\paragraph{Problem.}
Model the polysilicon channel of a vertical NAND string, of length $L=5\,\mu\mathrm{m}$, as a chain of grains in which every boundary crosses the whole conduction path. The boundary spacings are independent and identically distributed, with mean $g=50\,\mathrm{nm}$ and coefficient of variation $c$ (standard deviation over mean). The boundary sequence is stationary: no position along the channel is preferred. The assumed spacing density is
\begin{equation}
f(x)=\frac{4x}{g^2}\,e^{-2x/g},\qquad x\ge 0. \label{eq:density}
\end{equation}
With all cells switched on, the channel is taken as ohmic, with assumed series resistances $r=4\,\mathrm{k}\Omega$ per boundary and $R_g=40\,\mathrm{k}\Omega/\mu\mathrm{m}$ per length within grains, the same in every string.

Find the mean and standard deviation, among strings, of the boundary count $N$ and the resistance $R$. Find also the relative resistance spread of one cell transistor of assumed channel length $\ell=30\,\mathrm{nm}$.

\paragraph{Solution.}
Let $h(x)$ be the mean density of boundaries at distance $x$ beyond a given boundary, and put $u=h-1/g$. For any spacing density with finite variance and absolutely integrable $u$,
\begin{equation}
\langle N\rangle=\frac{L}{g},\qquad \sigma_N^2\simeq c^2\frac{L}{g}, \label{eq:count}
\end{equation}
\begin{equation}
\frac{\sigma_R}{\langle R\rangle}\simeq\frac{rc\sqrt{L/g}}{R_gL+rL/g}, \label{eq:spread}
\end{equation}
where $\sigma$ denotes a standard deviation and $\simeq$ means that the ratio of the two sides tends to 1 as $L/g\to\infty$.

\paragraph{Proof.}
Stationarity makes the mean boundary density uniform, and the law of large numbers fixes it at $1/g$, so $\langle N\rangle=L/g$. The first member of a pair with separation $x$ can lie anywhere in a length $L-x$. Counting each pair in both orders gives
\begin{equation}
\langle N(N-1)\rangle=\frac{2}{g}\int_0^L(L-x)\,h(x)\,dx.
\end{equation}
The constant part $1/g$ of $h$ contributes $\langle N\rangle^2$, leaving
\begin{equation}
\sigma_N^2=\frac{L}{g}\left[1+2\int_0^L\left(1-\frac{x}{L}\right)u(x)\,dx\right]. \label{eq:variance}
\end{equation}
The distance to the $k$th following boundary is a sum of $k$ independent spacings. With a tilde for the Laplace transform, therefore,
\begin{equation}
\tilde h(s)=\sum_{k=1}^{\infty}\tilde f(s)^k=\frac{\tilde f(s)}{1-\tilde f(s)}.
\end{equation}
Inserting the moment expansion $\tilde f=1-gs+\tfrac12(1+c^2)g^2s^2+o(s^2)$ gives
\begin{equation}
\int_0^\infty u\,dx=\lim_{s\to0}\left[\tilde h(s)-\frac{1}{gs}\right]=\frac{c^2-1}{2}.
\end{equation}
By dominated convergence the bracket in \eqref{eq:variance} tends to $c^2$, which proves \eqref{eq:count}. Since $R=R_gL+rN$, we have $\langle R\rangle=R_gL+rL/g$ and $\sigma_R=r\sigma_N$, which proves \eqref{eq:spread}.

\paragraph{Evaluation.}
The density \eqref{eq:density} has second moment $3g^2/2$, so $c^2=1/2$. Its transform $\tilde f=4/(2+gs)^2$ gives $\tilde h=1/(gs)-1/(gs+4)$. Hence $u=-e^{-4x/g}/g$, which is absolutely integrable, and \eqref{eq:variance} yields, for any length,
\begin{equation}
\sigma_N^2=\frac{L}{2g}+\frac{1-e^{-4L/g}}{8}. \label{eq:finite}
\end{equation}

For the model string, \eqref{eq:count} gives $\langle N\rangle=100$ and $\sigma_N=7.07$. The mean resistance is
\begin{equation}
\langle R\rangle=200\,\mathrm{k}\Omega+400\,\mathrm{k}\Omega=600\,\mathrm{k}\Omega,
\end{equation}
with the grain term first, and the relative spread is
\begin{equation}
\frac{\sigma_R}{\langle R\rangle}=\frac{28.3\,\mathrm{k}\Omega}{600\,\mathrm{k}\Omega}=4.71\,\%.
\end{equation}
Keeping the second term of \eqref{eq:finite} raises $\sigma_R$ by $0.12\,\%$ of its value.

For one cell, replace $L$ by $\ell$. The mean count is $0.600$, and \eqref{eq:finite} gives $\sigma_N=0.643$. Then $\langle R\rangle=3.60\,\mathrm{k}\Omega$ and $\sigma_R=2.57\,\mathrm{k}\Omega$, a relative spread of $71.5\,\%$. The long-channel law \eqref{eq:spread}, applied at this length, gives the smaller value $60.9\,\%$ because it omits the positive second term of \eqref{eq:finite}.

Replacing $L$ by $\ell$ takes the channel out of the long-channel regime, as the plot of $\sigma_R/\langle R\rangle$ against channel length shows for fixed $g=50\,\mathrm{nm}$, $c^2=1/2$, $r=4\,\mathrm{k}\Omega$ and $R_g=40\,\mathrm{k}\Omega/\mu\mathrm{m}$. The law \eqref{eq:spread} falls as the inverse square root of the length, and the exact spread from \eqref{eq:finite} approaches it from above once the channel spans several grains. The two curves are indistinguishable for the whole string but have separated for one cell, which is shorter than a mean grain.

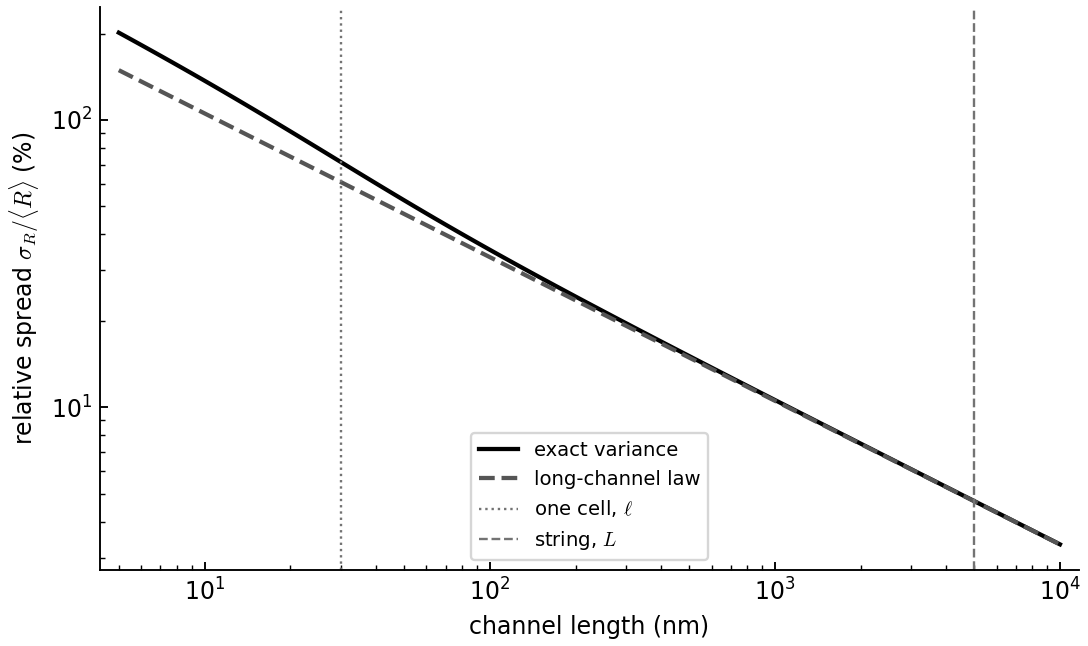

